# Wannier–Stark ladder in superlattice absorption and its low-field limit

An electric field along the growth axis of a superlattice turns the miniband absorption edge into a staircase of two-dimensional steps. This page derives the heights and positions of the steps, the blue shift at high field, and the Franz–Keldysh oscillations that the staircase forms at low field.

## Premises and conventions

- The layers sit at $z=jd$, with $j$ any integer. The uniform field $F>0$ points along $+z$ and $e>0$, so the potential energy is $+eFz$ for an electron and $-eFz$ for a hole. We write $f=eFd$.
- There is one electron miniband of full width $\Delta_e$ and one hole miniband of full width $\Delta_h$. Each has one orthonormal Wannier function per layer and nearest-neighbour hopping, $-\Delta_e/4$ and $-\Delta_h/4$. Hole energies are counted positive away from the gap.
- The field is diagonal in the Wannier functions and does not couple different minibands.
- In-plane motion is parabolic, separable and the same in every layer, with reduced mass $\mu$.
- Light creates an electron and a hole in the same layer with a constant amplitude. The photon wavevector is set to zero.
- Coulomb interaction and broadening are left out. The valence band is full and the conduction band empty.

$E_0$ is the pair energy at both miniband centres with zero in-plane motion, and $\Delta=\Delta_e+\Delta_h$.

## Each pair level gives a step

For a pair level $E$ of the motion along $z$, the in-plane sum per area and spin is

$$\int\frac{d^2K}{(2\pi)^2}\,\delta\!\left(\hbar\omega-E-\frac{\hbar^2K^2}{2\mu}\right)=\frac{\mu}{2\pi\hbar^2}\,\Theta(\hbar\omega-E).$$

We call $S(\hbar\omega)$ the absorption per layer divided by the step height of one isolated layer.

## Zero field

The Bloch energies are $-(\Delta_e/2)\cos kd$ and $-(\Delta_h/2)\cos kd$ from the miniband centres. Creation in the same layer, summed over layers, pairs an electron at $k$ with a hole at $-k$. The pair energy is therefore $E_0-(\Delta/2)\cos kd$, and averaging the step over $k$ gives

$$S_0(\hbar\omega)=\frac1\pi\arccos\frac{E_0-\hbar\omega}{\Delta/2},\qquad |\hbar\omega-E_0|\le\Delta/2 .$$

The edge lies at $E_{\rm edge}=E_0-\Delta/2$.

## Stark states

In the field, the electron amplitudes $c_j$ obey

$$f j\,c_j-\frac{\Delta_e}{4}(c_{j+1}+c_{j-1})=W c_j .$$

The Bessel recurrence $J_{\nu+1}(\alpha)+J_{\nu-1}(\alpha)=(2\nu/\alpha)J_\nu(\alpha)$ solves this with

$$c_j=J_{j-m}(\alpha),\qquad \alpha=\frac{\Delta_e}{2f},\qquad W=mf,$$

because the hopping term becomes $-f(j-m)c_j$. For the hole, $f$ changes sign. The same recurrence gives

$$b_j=J_{l-j}(\beta),\qquad \beta=\frac{\Delta_h}{2f},\qquad W=-lf .$$

Here $m$ and $l$ are integers, the layers on which the states are centred.

To find the overlaps, multiply the generating functions $e^{(\alpha/2)(t-1/t)}=\sum_p J_p(\alpha)t^p$ for arguments $\alpha$ and $\beta$. Equating powers of $t$ gives

$$\sum_j J_{j-m}(\alpha)J_{l-j}(\beta)=J_{l-m}(\alpha+\beta).$$

With $\beta=-\alpha$ and $J_p(-\alpha)=J_{-p}(\alpha)$, this relation shows that the states with different $m$ are orthonormal. The same sum taken over $m$ shows that they are complete. The hole states follow in the same way.

## The ladder

The optical overlap of electron state $m$ and hole state $l$ is $\sum_j c_jb_j=J_{l-m}(x)$, with

$$x=\alpha+\beta=\frac{\Delta_e+\Delta_h}{2eFd}.$$

Their pair energy is $E_0+(m-l)f$. Set $n=m-l$. There is one such pair per layer for each $n$, and $J_{-n}^2=J_n^2$, so

$$\boxed{S(\hbar\omega)=\sum_{n=-\infty}^{\infty}J_n^2(x)\,\Theta(\hbar\omega-E_0-n\,eFd)}$$

The addition relation with arguments $x$ and $-x$ gives $\sum_nJ_n^2(x)=1$: the field redistributes the step height of one layer without changing its total.

**High field.** As $x\to0$, $J_0^2\to1$, while $J_n^2\to0$ for $n\ne0$, since $J_{|n|}(x)\approx(x/2)^{|n|}/|n|!$. Within the premises, a single step at $E_0$ remains. Compared with the zero-field edge it is shifted to the blue by $(\Delta_e+\Delta_h)/2$.

## Low field: from staircase to Franz–Keldysh oscillations

Now let $f\ll\Delta_e$, so that $x\gg1$. Measure the photon energy from the zero-field edge, $\varepsilon=\hbar\omega-E_{\rm edge}$, and write $n=-N$. Since $E_{\rm edge}=E_0-xf$, step $N$ opens at $\varepsilon=(x-N)f$. Steps near the edge have $N$ close to $x$.

**Step heights near the edge.** Start from

$$J_N(x)=\frac1\pi\int_0^\pi\cos(N\theta-x\sin\theta)\,d\theta .$$

For $N-x$ of order $x^{1/3}$, the phase has slope of order $x$ at any fixed $\theta$ between $0$ and $\pi$, and that range contributes at order $1/x$. Near $\theta=0$, use $\sin\theta\approx\theta-\theta^3/6$ and substitute $\theta=(2/x)^{1/3}s$. The phase becomes $\eta s+s^3/3$ with $\eta=(2/x)^{1/3}(N-x)$. The next term of the sine contributes a phase of order $x^{-2/3}$ at fixed $s$. The integral representation of the Airy function then gives

$$J_N(x)\approx\left(\frac2x\right)^{1/3}\mathrm{Ai}(\eta),$$

which is the leading term for $x\to\infty$ at fixed $\eta$.

**Summing the steps.** Take $\varepsilon$ in the middle of the plateau on which all steps $N\ge N_0$ are open, $\varepsilon=(x-N_0+\tfrac12)f$. Treat each term as a strip of unit width centred on $N$. The sum becomes an integral from $N_0-\tfrac12=x-\varepsilon/f$ upward. This is justified because the summand varies on the scale $(x/2)^{1/3}\gg1$ and decays for $N>x$. With

$$\hbar\theta_F=f\left(\frac x2\right)^{1/3}=\left(\frac{\Delta f^2}{4}\right)^{1/3},\qquad u=\frac{\varepsilon}{\hbar\theta_F},$$

the result is

$$S\approx\frac{f}{\hbar\theta_F}\,G(u),\qquad G(u)=\int_{-u}^{\infty}\mathrm{Ai}^2(t)\,dt=\mathrm{Ai}'(-u)^2+u\,\mathrm{Ai}(-u)^2 .$$

The closed form follows from $\mathrm{Ai}''=t\,\mathrm{Ai}$, which gives $\frac{d}{dt}(t\,\mathrm{Ai}^2-\mathrm{Ai}'^2)=\mathrm{Ai}^2$.

**Why this is the Franz–Keldysh form.** Expanding the pair dispersion at $k=0$ gives $\hbar^2/(2\mu_z)=\Delta d^2/4$, where $\mu_z$ is the reduced mass along $z$. Hence

$$\hbar\theta_F=\left(\frac{e^2F^2\hbar^2}{2\mu_z}\right)^{1/3}.$$

The period has dropped out in favour of the miniband mass. The step spacing relative to this energy is $f/\hbar\theta_F=(2/x)^{1/3}$, which tends to zero, so the staircase merges into the smooth curve.

**The oscillations.** Since $dG/du=\mathrm{Ai}^2(-u)\ge0$, the curve rises and has flat points where $\mathrm{Ai}(-u)=0$. For large $u$, $\mathrm{Ai}(-u)\approx\pi^{-1/2}u^{-1/4}\sin(\tfrac23u^{3/2}+\tfrac\pi4)$, so

$$\frac{dG}{du}\approx\frac{1+\sin(\tfrac43u^{3/2})}{2\pi\sqrt u}.$$

Integrating, with the oscillating part done by parts, gives

$$G(u)\approx\frac{\sqrt u}{\pi}-\frac{\cos(\tfrac43u^{3/2})}{4\pi u}.$$

The integration constant is zero because the leading Airy forms inserted in $G$ give $\sqrt u/\pi$, with corrections that vanish as $1/u$.

The first term gives $S=(2/\pi)\sqrt{\varepsilon/\Delta}$. The zero-field value $S_0=\pi^{-1}\arccos(1-2\varepsilon/\Delta)$ has the same leading term, followed by $(\varepsilon/\Delta)^{3/2}/(3\pi)$. This next term is small beside the oscillation amplitude $eFd/(4\pi\varepsilon)$ if

$$\varepsilon^{5/2}\ll eFd\,\Delta^{3/2}.$$

The same condition justifies the Airy form of the step heights at large $u$. For the step that opens at $\varepsilon$, the phase $N\theta-x\sin\theta$ is stationary near $\theta=2\sqrt{\varepsilon/\Delta}$. There the next term of the sine contributes the phase

$$\frac{x\theta^5}{120}=\frac{2}{15}\,\frac{\varepsilon^{5/2}}{eFd\,\Delta^{3/2}},$$

which is then small. It also changes the curvature of the phase by a relative amount of order $\theta^2$, and so the smooth part of $S$ by order $(\varepsilon/\Delta)^{3/2}$, which is again small beside the oscillation. Under this condition the field-induced change is

$$\boxed{S-S_0\approx-\frac{eFd}{4\pi\varepsilon}\cos\!\left[\frac43\left(\frac{\varepsilon}{\hbar\theta_F}\right)^{3/2}\right]}$$

for $eFd\ll\Delta_e$, $\hbar\theta_F\ll\varepsilon$ and $\varepsilon^{5/2}\ll eFd\,\Delta^{3/2}$, read at the plateau middles.

## Numerical illustration

Take a model semiconductor superlattice with assumed widths $\Delta_e=$ 60 meV and $\Delta_h=$ 4 meV and an assumed period $d=$ 8 nm, in a field of 500 V/cm. Then:

- $eFd=$ 0.400 meV, so $eFd/\Delta_e=$ 0.00667
- $x=$ 80.0
- $\hbar\theta_F=$ 1.37 meV

The table evaluates the full ladder sum at three plateau middles. It compares the change from zero field with the boxed cosine formula.

| $N_0$ | $\varepsilon$ (meV) | $S$, ladder | $S_0$ | $S-S_0$ | cosine formula |
|---|---|---|---|---|---|
| 71 | 3.80 | 0.1485 | 0.1567 | −0.0082 | −0.0083 |
| 68 | 5.00 | 0.1872 | 0.1803 | 0.0069 | 0.0063 |
| 65 | 6.20 | 0.1963 | 0.2015 | −0.0052 | −0.0049 |

The change alternates in sign down the table, and the formula gives the same sign in each row.

The first flat point of the Airy curve lies at $\varepsilon=$ 3.20 meV. The ladder step $N=$ 72 opens at 3.20 meV with height 3.5 × 10⁻⁶. Step $N=$ 76, nearer the edge, has height 0.024. The flat point of the Franz–Keldysh curve is thus a nearly missing step of the Wannier–Stark ladder.

The Airy curve is flat at the marked energy, and the ladder values on the two plateaus beside it are nearly equal. Plotted against $\varepsilon$ are the ladder sum $S$ at the plateau middles, its Airy form $(f/\hbar\theta_F)\,G(u)$ and the zero-field $S_0$, for $\Delta_e=$ 60 meV, $\Delta_h=$ 4 meV, $d=$ 8 nm and $F=$ 500 V/cm. The ladder values follow the Airy curve as it oscillates about $S_0$.

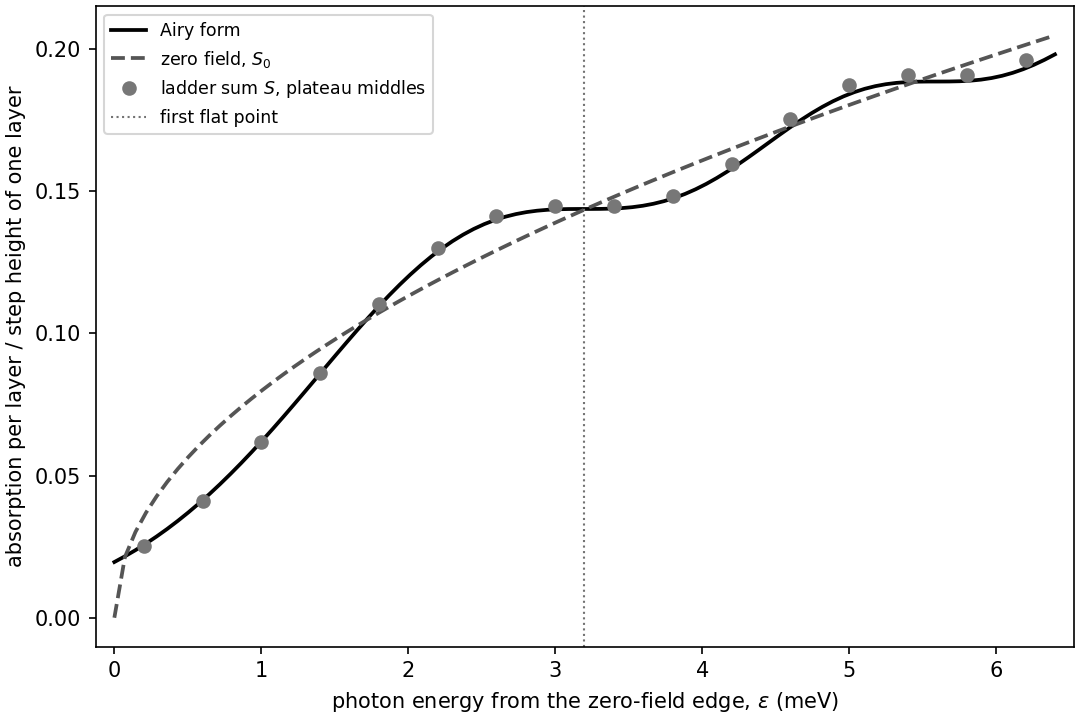

